Dear colleague,

A dielectric whose relative permittivity k changes linearly from k₁ to k₂ across a thickness t has the capacitance of a uniform film with the logarithmic mean of k₁ and k₂ as its permittivity. Here are the derivation, the limits, and the place of your intermixed layer among them.

I take a planar, laterally uniform layer, 0 ≤ x ≤ t, in a static field. Its response is linear, local and isotropic, and it holds no free charge and no built-in polarisation. The profile is k(x) = k₁ + (k₂ − k₁)x/t, with both end values positive. V is the voltage across the layer itself, and V, the field E and the displacement D are magnitudes. The equivalent oxide thickness, EOT, is the thickness of a film of reference permittivity k_ref = 3.9 with the same capacitance per area. I model your SiO₂-to-HfO₂ region by t = 1 nm, an assumed linear profile, and assumed end values k₁ = 3.9 and k₂ = 20. The numbers for the layer belong to this model.

Gauss's law makes D = ε₀kE independent of x, where ε₀ is the vacuum permittivity. Hence V = (D/ε₀)∫dx/k, and the capacitance per area is D/V = ε₀/∫dx/k, with the integrals taken across the layer. Substituting dx = t dk/(k₂ − k₁) gives

EOT = k_ref ∫dx/k = k_ref t/L,   L = (k₂ − k₁)/ln(k₂/k₁).   (1)

L is the logarithmic mean. For the model, L = 9.85 and EOT = 0.396 nm.

Dimensional analysis fixes much of this before any integration. Linearity removes V, and t is the one length among the data, so EOT/t depends on the permittivities alone. Multiplying both end values by a common factor divides EOT by that factor. What remains is a function of the contrast r = k₂/k₁, which the integral supplies:

EOT = (k_ref t/k₁) ln r/(r − 1).   (2)

At fixed end values, EOT is therefore proportional to t, with no crossover in thickness. Exchanging the ends leaves L unchanged, so the regime of small r follows from that of large r by relabelling. From here on I take r > 1.

To locate L among the other means, put u = ½ ln r and let G = √(k₁k₂) be the geometric mean. Then k₁ = G exp(−u) and k₂ = G exp(u). The arithmetic mean A = (k₁ + k₂)/2, the harmonic mean H = 2k₁k₂/(k₁ + k₂) and L become

A = G cosh u,   H = G/cosh u,   L = G sinh(u)/u.

Since tanh u < u < sinh u and cosh u > 1 for u > 0, we have H < G < L < A. The model values, in that order, are 6.53, 8.83, 9.85 and 11.95. If you converted its EOT into a thickness using A, you would overestimate t by the factor A/L = 1.21.

For weak contrast the natural variable is δ = (k₂ − k₁)/(k₂ + k₁) = tanh u. Since ln r = 2 artanh δ and k₂ − k₁ = 2Aδ, equation (1) becomes

EOT = W artanh(δ)/δ = W(1 + δ²/3 + δ⁴/5 + …),   W = k_ref t/A.   (3)

The series converges for δ < 1. Odd powers are absent because reversing the layer changes the sign of δ and leaves the capacitance unchanged. Inverting the series gives L = A(1 − δ²/3 − …), so the arithmetic mean is right through first order. Every term after the first in the bracket of (3) is positive and grows with δ. The weak-contrast form W thus falls short of EOT by a fraction that increases with contrast, reaching 1% at r = 1.42.

For strong contrast I expand (2) in 1/r:

EOT = S/(1 − 1/r) = S(1 + 1/r + 1/r² + …),   S = (k_ref t/k₂) ln r.   (4)

The strong-contrast form S falls short by the fraction 1/r, which drops to 1% at r = 100. The logarithm arises because every doubling of k along the profile contributes the same amount, k_ref t ln 2/(k₂ − k₁), to the EOT. There are two ways to reach this limit. If k₂ grows without bound at fixed k₁, the EOT vanishes as (ln r)/r, more slowly than 1/k₂. If k₁ tends to zero at fixed k₂, the EOT diverges logarithmically.

I define the crossover in contrast as the point where the two leading forms are equally good. Both are underestimates, so this means W = S, or

ln r = 2r/(1 + r).   (5)

The left side minus the right is −1 at r = 1, grows without bound, and has the positive derivative (1 + r²)/[r(1 + r)²]. There is therefore a single root, r* = 5.41. Below it W is the better form, and above it S is. At r* each falls short by 18.5%, the largest error you can incur by taking the better of the two.

How closely do the two leading forms follow the full EOT as the contrast grows? The plot shows (2), W and S against r, with k₂ varied at fixed k₁ = 3.9 and t = 1 nm. W joins the full curve at weak contrast and S at strong contrast, while the model's EOT of 0.396 nm is reached close to r*, where the two forms cross and both lie visibly too low.

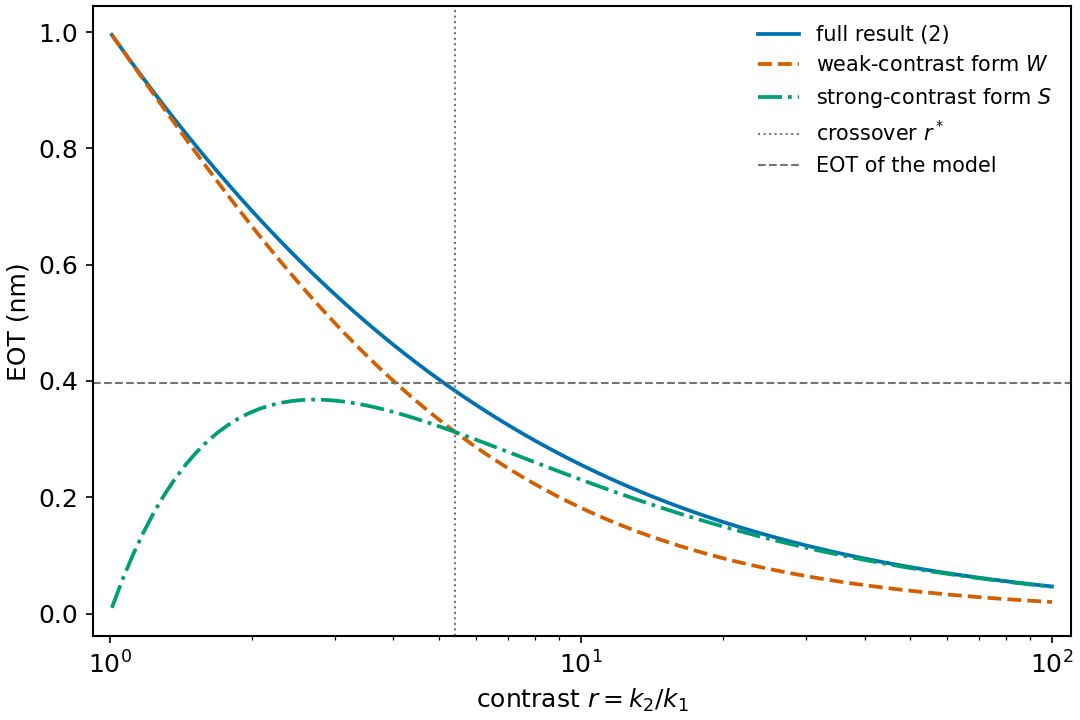

The model has r = 5.13 and δ = 0.674, just below the crossover. Against the full value of 0.396 nm, the truncated forms give:

W: 0.326 nm, low by 17.6%
W(1 + δ²/3): 0.376 nm, low by 5.12%
S: 0.319 nm, low by 19.5%
S(1 + 1/r): 0.381 nm, low by 3.80%

None of the four meets a tolerance of 1%, so for that accuracy you should use (1).

Thickness acquires a crossover if you hold k₁ and the gradient of k fixed and let k₂ grow with t. The gradient defines a length ℓ = k₁t/(k₂ − k₁), the distance over which k first doubles, and (2) reads

EOT = (k_ref ℓ/k₁) ln(1 + t/ℓ).   (6)

Expanding the logarithm on either side gives

EOT = (k_ref t/k₁)[1 − t/(2ℓ) + …] for t ≪ ℓ,
EOT = (k_ref ℓ/k₁)[ln(t/ℓ) + ℓ/t − …] for t ≫ ℓ.

Growth changes from linear to logarithmic. The slope dEOT/dt = k_ref/[k₁(1 + t/ℓ)] has half its initial value at t = ℓ, which I take as the crossover. The model has ℓ = 0.242 nm and t/ℓ = 4.13, on the logarithmic side.

The contrast also decides where the voltage falls. Constant D gives E(x) = (V/t)L/k(x), which peaks at the low-permittivity face. The peak enhancement over V/t is L/k₁ = (r − 1)/ln r. This is 1 + δ + … at weak contrast and approaches r/ln r, with relative correction −1/r, at strong contrast. In the model the field runs from 2.53 V/t at x = 0 to 0.492 V/t at x = t.

Integrating the field, the fraction of V dropped between 0 and x is ln[k(x)/k₁]/ln r. It reaches one half where k = G, at

x½ = t/(1 + √r).

The limits are x½/t = 1/2 − δ/4 + … and x½/t = 1/√r − 1/r + …. In the model, half the voltage, and half the EOT, lies within the first 0.306 nm.

A second length enters if you cover the graded region with a uniform, uncharged film of permittivity k₂ and thickness d. With no sheet charge at the boundary, D is continuous and the EOTs add:

EOT_total = (k_ref d/k₂)(1 + t/t_c) = (k_ref t/L)(1 + t_c/t),   t_c = dL/k₂.

The first form displays the correction for a thin graded region, the second that for a thick one, and the two layers contribute equally at t = t_c. For an assumed d = 2 nm, t_c = 0.985 nm and EOT_total = 0.786 nm. The model stack is close to this crossover too, with 50.4% of its EOT in the graded region.

Finally, compare the graded region with an abrupt step consisting of a thickness a of permittivity k₁ and a thickness t − a of permittivity k₂. The two have the same capacitance when a/k₁ + (t − a)/k₂ = t/L, that is, when

a/t = (r ln r − r + 1)/(r − 1)².   (7)

At weak contrast a/t = 1/2 − δ/3 + …, and at strong contrast a/t = (ln r − 1)/r + (2 ln r − 1)/r² + …. The EOT of a step rises with its low-permittivity thickness. Replacing a step by the linear profile at fixed t therefore lowers the EOT if that thickness exceeded the value (7), and raises it if the thickness was smaller. A step at the midplane has effective permittivity H < L, so grading it lowers the EOT at every contrast, in the model from 0.598 nm to 0.396 nm.

For the model, (7) gives a = 0.250 nm. Under these premises, your capacitance measurement cannot distinguish the graded layer from an abrupt stack of 0.250 nm at k = 3.9 and 0.750 nm at k = 20.